# Exact back-reaction error of the Tafel approximation

A tin electrode in an acid Sn(II) sulfate bath exchanges charge with the solution through

$$\mathrm{Sn^{2+}} + 2e^- \rightleftharpoons \mathrm{Sn}.$$

The net current is the difference between a deposition current and a dissolution current. The Tafel approximation drops the smaller of the two. The derivation below gives the ratio of the dropped term to the retained one from the overpotential, the temperature and the electron number $n$ alone. It then uses this result to turn the full current–overpotential curve into straight lines, with no prior knowledge of the transfer coefficients or the exchange current density.

## Premises and conventions

The derivation treats a metal M and its ion $\mathrm{M}^{n+}$; for Sn(II) and tin, $n=2$. The premises are:

1. The reaction $\mathrm{M}^{n+}+ne^-\rightleftharpoons \mathrm{M}$ carries all of the current. Charging of the double layer and side reactions are excluded.
2. The temperature $T$ is uniform and constant. The metal has unit activity, and the activity of the ion is proportional to its concentration.
3. The electrode potential $E$ is measured against a reference electrode of fixed potential, and the ohmic drop in the solution has been subtracted.
4. The anodic (dissolution) and cathodic (deposition) partial current densities, both counted as positive, are
$$i_a=K_a\,e^{\alpha_a fE},\qquad i_c=K_c\,\frac{c_s}{c^\circ}\,e^{-\alpha_c fE},\qquad f=\frac{F}{RT}. \tag{1}$$

Here $c_s$ is the ion concentration at the surface and $c^\circ$ is a fixed reference concentration. The coefficients $K_a$, $K_c$, $\alpha_a$ and $\alpha_c$ are positive and independent of $E$ and $c_s$. The transfer coefficients are defined with $F$ in the exponent, not with $nF$.

The net current density is positive for dissolution:

$$i=i_a-i_c. \tag{2}$$

## Why the transfer coefficients add up to n

At the equilibrium potential $E_{eq}$ the net current is zero, so $i_a=i_c$. Equation (1) then gives

$$e^{(\alpha_a+\alpha_c)fE_{eq}}=\frac{K_c}{K_a}\,\frac{c_s}{c^\circ}.$$

Taking the logarithm and dividing by $(\alpha_a+\alpha_c)f$ gives

$$E_{eq}=\frac{1}{(\alpha_a+\alpha_c)f}\left[\ln\frac{c_s}{c^\circ}+\ln\frac{K_c}{K_a}\right]. \tag{3}$$

Thermodynamics gives the same potential through the Nernst equation. Under premise 2 it reads

$$E_{eq}=E^{\circ\prime}+\frac{1}{nf}\ln\frac{c_s}{c^\circ}, \tag{4}$$

where $E^{\circ\prime}$ does not depend on $c_s$. Equations (3) and (4) must agree at every concentration for which the premises hold. Their derivatives with respect to $\ln c_s$ are therefore equal, which requires

$$\alpha_a+\alpha_c=n. \tag{5}$$

Equilibrium thus fixes the sum of the coefficients. It leaves open how the sum is divided between them.

## Butler–Volmer form

Define the overpotential relative to the equilibrium potential at the actual surface concentration:

$$\eta=E-E_{eq}(c_s). \tag{6}$$

Dissolution belongs to $\eta>0$ and deposition to $\eta<0$. At $\eta=0$ both partial currents have the same value, the exchange current density

$$i_0=K_a\,e^{\alpha_a fE_{eq}}=K_c\,\frac{c_s}{c^\circ}\,e^{-\alpha_c fE_{eq}}.$$

Substituting $E=E_{eq}+\eta$ into equation (1) separates this common factor from each exponential:

$$i_a=i_0\,e^{\alpha_a f\eta},\qquad i_c=i_0\,e^{-\alpha_c f\eta}. \tag{7}$$

Equation (2) becomes the Butler–Volmer equation,

$$i=i_0\left[e^{\alpha_a f\eta}-e^{-\alpha_c f\eta}\right]. \tag{8}$$

The surface concentration is held fixed along the curve, so $i_0$ and $E_{eq}$ are constants.

## Ratio of backward to forward current

The forward partial current is the one that runs in the direction of the net reaction. The backward partial current opposes it. Write $x=|\eta|$ and let $\rho$ be the ratio of backward to forward current.

**Anodic branch, $\eta=x>0$.** Dissolution is forward and deposition is backward. From equations (7) and (5),

$$\rho=\frac{i_c}{i_a}=e^{-\alpha_c fx-\alpha_a fx}=e^{-nfx}.$$

**Cathodic branch, $\eta=-x<0$.** Deposition is forward and dissolution is backward. Now

$$\rho=\frac{i_a}{i_c}=e^{-\alpha_a fx-\alpha_c fx}=e^{-nfx}.$$

Both branches give the same expression:

$$\boxed{\rho=\exp\!\left(-\frac{nF|\eta|}{RT}\right)} \tag{9}$$

The individual coefficients have dropped out because the ratio contains their sum. The exchange current density has dropped out because it multiplies both partial currents.

## Straight lines from the full curve

Let $\alpha$ denote the coefficient of the forward direction: $\alpha=\alpha_a$ on the anodic branch and $\alpha=\alpha_c$ on the cathodic branch. The forward partial current is $i_0e^{\alpha fx}$ in both cases. The magnitude of the net current is the forward current minus the backward current, hence

$$|i|=i_0\,e^{\alpha fx}\,(1-\rho). \tag{10}$$

For $x>0$ the factor $1-\rho$ is positive, so both sides may be divided by it. To take a logarithm of a pure number, divide also by a unit current density $i_u$:

$$\boxed{\ln\frac{|i|/i_u}{1-\exp(-nF|\eta|/RT)}=\ln\frac{i_0}{i_u}+\frac{\alpha F}{RT}\,|\eta|} \tag{11}$$

No term has been neglected between equations (8) and (11). The left side is therefore exactly linear in $\eta$ on each branch. Its slope with respect to $\eta$ is $+\alpha_a f$ for dissolution and $-\alpha_c f$ for deposition. The two lines meet at $\eta=0$, where both have the height $\ln(i_0/i_u)$.

The left side of equation (11) contains the measured current, the measured overpotential, the temperature and $n$. It can be evaluated before $\alpha$ and $i_0$ are known. A straight-line fit then yields both.

A signed version puts the two branches on a single line. Factoring $e^{\alpha_a f\eta}$ out of equation (8) and using equation (5) gives, for either sign of $\eta$,

$$\frac{i}{1-e^{-nf\eta}}=i_0\,e^{\alpha_a f\eta},\qquad \eta\neq0. \tag{12}$$

For $\eta<0$ the numerator and the denominator are both negative, so the quotient remains positive. Its logarithm has the slope $\alpha_a f$ on both sides of equilibrium.

## Behaviour at equilibrium

The quotient in equation (12) has the form $0/0$ at $\eta=0$, but its right side tends to $i_0$. The corrected current thus has a finite limit. To see how the net current itself vanishes, differentiate equation (8) and set $\eta=0$:

$$\left.\frac{di}{d\eta}\right|_{\eta=0}=i_0f(\alpha_a+\alpha_c)=\frac{nFi_0}{RT}. \tag{13}$$

The slope of the current at equilibrium contains the sum of the coefficients too. It determines $i_0$ but carries no information on how $n$ is divided between $\alpha_a$ and $\alpha_c$.

## Error of the Tafel approximation

The Tafel approximation replaces the net current by the forward partial current:

$$i_T=i_0\,e^{\alpha fx}.$$

Equation (10) shows that $i_T-|i|=\rho\,i_T$. The approximation overestimates the magnitude of the current by exactly the backward partial current. Two relative errors follow, depending on the reference value.

- Relative to the Tafel current, the error is $\rho$.
- Relative to the true net current, it is
$$\varepsilon=\frac{i_T-|i|}{|i|}=\frac{\rho}{1-\rho}=\frac{1}{e^{nfx}-1}. \tag{14}$$

Both errors are independent of $\alpha$ and $i_0$. Since $\varepsilon$ falls as $x$ rises, a tolerance on $\varepsilon$ becomes a lower limit on the overpotential. Solving equation (14) for $x$ gives

$$|\eta|_\varepsilon=\frac{RT}{nF}\ln\!\left(1+\frac1\varepsilon\right). \tag{15}$$

The slope has an error of its own. The logarithm of equation (10) is $\ln(|i|/i_u)=\ln(i_0/i_u)+\alpha fx+\ln(1-\rho)$. Because $d\rho/dx=-nf\rho$, its derivative is

$$\frac{d\ln(|i|/i_u)}{dx}=\alpha f+\frac{nf\rho}{1-\rho}=f\,(\alpha+n\varepsilon). \tag{16}$$

A tangent to the uncorrected semilogarithmic plot therefore gives an apparent transfer coefficient $\alpha+n\varepsilon$. The fractional error of the slope is $n\varepsilon/\alpha$. As $\alpha<n$ by equation (5), it is larger than the fractional error $\varepsilon$ of the current at the same overpotential.

## Which overpotential belongs in the formula

Equation (9) requires the overpotential to be referred to the actual surface concentration, as in equation (6). Suppose instead that it is referred to the bulk concentration $c_b$:

$$\eta_b=E-E_{eq}(c_b),\qquad \gamma=\frac{c_s}{c_b}.$$

The Nernst equation (4) connects the two definitions:

$$\eta=\eta_b-\frac{1}{nf}\ln\gamma. \tag{17}$$

During deposition, $\eta<0$ and the ratio of backward to forward current is $e^{nf\eta}$. With equation (17) and $\eta_b<0$ it becomes

$$\frac{i_a}{i_c}=\frac{1}{\gamma}\,e^{-nf|\eta_b|}. \tag{18}$$

Depletion means $\gamma<1$, and it raises the ratio by the factor $1/\gamma$ at a given $\eta_b$.

The linear plot can be adapted. Let $i_{0,b}$ be the exchange current density at $c_b$. At a given potential, equation (1) leaves $i_a$ unchanged and multiplies $i_c$ by $\gamma$ when the surface concentration goes from $c_b$ to $c_s$. Thus

$$|i|=i_{0,b}\left[\gamma e^{\alpha_c f|\eta_b|}-e^{-\alpha_a f|\eta_b|}\right]
=i_{0,b}\,e^{\alpha_c f|\eta_b|}\left[\gamma-e^{-nf|\eta_b|}\right]. \tag{19}$$

Dividing by the last bracket, which is positive for net deposition, again leaves a pure exponential. For $\gamma=1$ this is equation (10) on the cathodic branch.

## Kinetic parameters from two readings

Let two deposition currents of magnitudes $i_1$ and $i_2$ be read at the overpotentials $-x_1$ and $-x_2$, with $x_2>x_1>0$. Each reading has its own ratio $\rho_k=e^{-nfx_k}$ and its own corrected current

$$g_k=\frac{i_k}{1-\rho_k},\qquad k=1,2. \tag{20}$$

By equation (10), $g_k=i_0e^{\alpha_c fx_k}$. Dividing $g_2$ by $g_1$ removes $i_0$, and the logarithm gives

$$\alpha_c=\frac{\ln(g_2/g_1)}{f(x_2-x_1)},\qquad i_0=g_1e^{-\alpha_c fx_1}. \tag{21}$$

A Tafel line through the uncorrected readings gives different parameters, marked by a prime:

$$\alpha_c'=\frac{\ln(i_2/i_1)}{f(x_2-x_1)},\qquad i_0'=i_1e^{-\alpha_c'fx_1}. \tag{22}$$

The directions of the errors follow from $i_k=g_k(1-\rho_k)$. Inserting this into equation (22) gives

$$\alpha_c'=\alpha_c+\frac{1}{f(x_2-x_1)}\ln\frac{1-\rho_2}{1-\rho_1}. \tag{23}$$

Since $\rho_2<\rho_1$, the logarithm is positive and $\alpha_c'>\alpha_c$. For the intercept,

$$i_0'=i_0(1-\rho_1)\,e^{-(\alpha_c'-\alpha_c)fx_1}<i_0, \tag{24}$$

because both factors after $i_0$ are smaller than 1. The uncorrected line gives too large a transfer coefficient and too small an exchange current density.

Its predictions away from the two readings can also be ordered. With $u=nfx$, the curved part of the semilogarithmic plot is $\ln(1-e^{-u})$, and

$$\frac{d^2}{du^2}\ln(1-e^{-u})=-\frac{e^u}{(e^u-1)^2}<0. \tag{25}$$

The plot of $\ln(|i|/i_u)$ against $x$ is therefore strictly concave. A straight line through two of its points lies below the curve between them and above it outside. Extrapolation of the uncorrected line overestimates the current on both sides of the interval.

## Numerical illustration: a model tin cell

Consider a model cell for tin deposition from acid Sn(II) sulfate at 298.15 K, with $n=2$. It obeys the four premises, and its surface concentration stays equal to the bulk concentration. Two made-up readings serve as data: 2.5 mA/cm² at $\eta=-$20 mV and 4.9 mA/cm² at $\eta=-$40 mV. The parameters found from them belong to this model cell.

The voltage scale of the back reaction is $RT/(nF)=$ 12.8 mV. Equations (9), (14) and (20) give the following values, with $i_u=$ 1 mA/cm².

| Quantity | First reading | Second reading |
|---|---:|---:|
| Overpotential magnitude $x$ (mV) | 20 | 40 |
| Net deposition current (mA/cm²) | 2.5 | 4.9 |
| Backward/forward ratio $\rho$ | 0.211 | 0.0444 |
| Tafel error $\varepsilon$ (percent of net current) | 26.7 | 4.65 |
| Corrected current $g$ (mA/cm²) | 3.17 | 5.13 |
| $\ln(g/i_u)$ | 1.15 | 1.63 |

The corrected currents and equation (21) give the kinetic parameters. The last column uses the uncorrected readings in equation (22).

| Parameter | Corrected line | Uncorrected Tafel line |
|---|---:|---:|
| Cathodic transfer coefficient | 0.619 | 0.864 |
| Exchange current density (mA/cm²) | 1.96 | 1.28 |

Equation (5) supplies the anodic coefficient of the model cell, $\alpha_a=2-\alpha_c=$ 1.38.

Both sets of parameters reproduce the two readings when each is used in its own formula: the corrected set in equation (8), the uncorrected set in the Tafel equation. They part outside the interval. At the same surface concentration the predicted deposition currents are as follows.

| Overpotential magnitude (mV) | Full equation (mA/cm²) | Uncorrected Tafel line (mA/cm²) |
|---:|---:|---:|
| 10 | 1.35 | 1.79 |
| 100 | 21.7 | 36.9 |

The uncorrected line is too high at both points, as equation (25) requires. At 100 mV it exceeds the full equation by a factor of 1.70.

The deposition current density is plotted on a logarithmic scale against the overpotential magnitude, for the model cell at 298.15 K with $n=2$ and a fixed surface concentration. The full curve bends down towards equilibrium and approaches the straight corrected line at large overpotential. The uncorrected Tafel line cuts the full curve at the two readings, lying below it between them and above it outside.

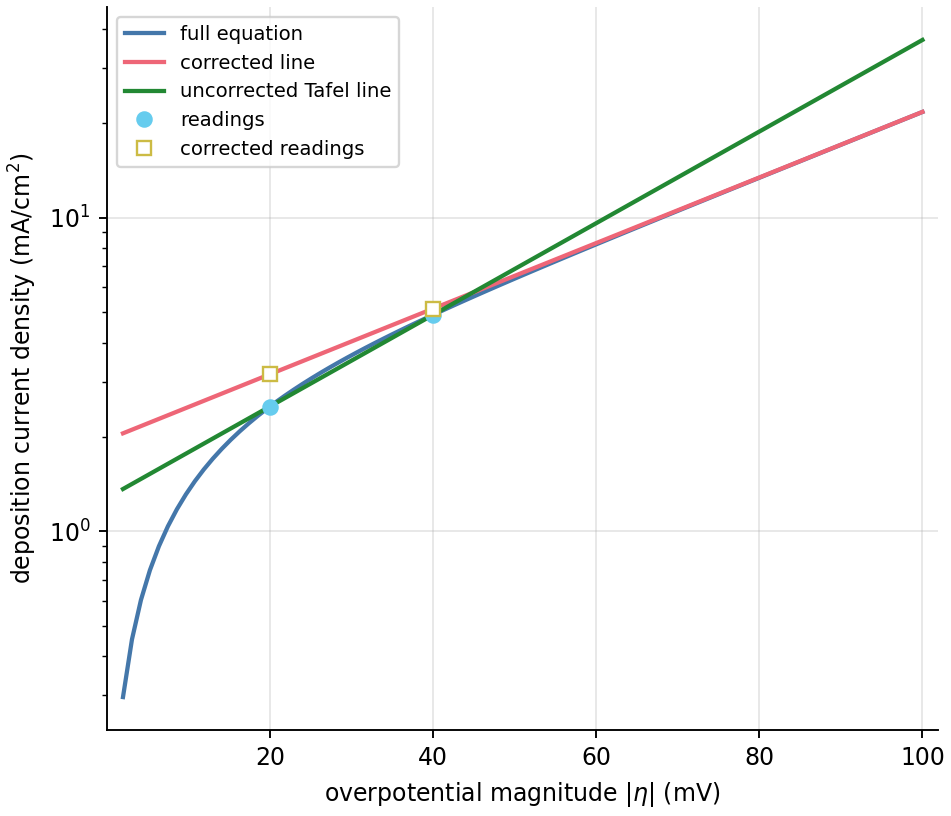

Equation (15) also tells where a Tafel equation with the correct parameters meets a chosen tolerance. For an error of at most 1 percent of the net current, the overpotential magnitude must be at least 59.3 mV. This limit follows from $T$ and $n$, and the two current readings do not enter it.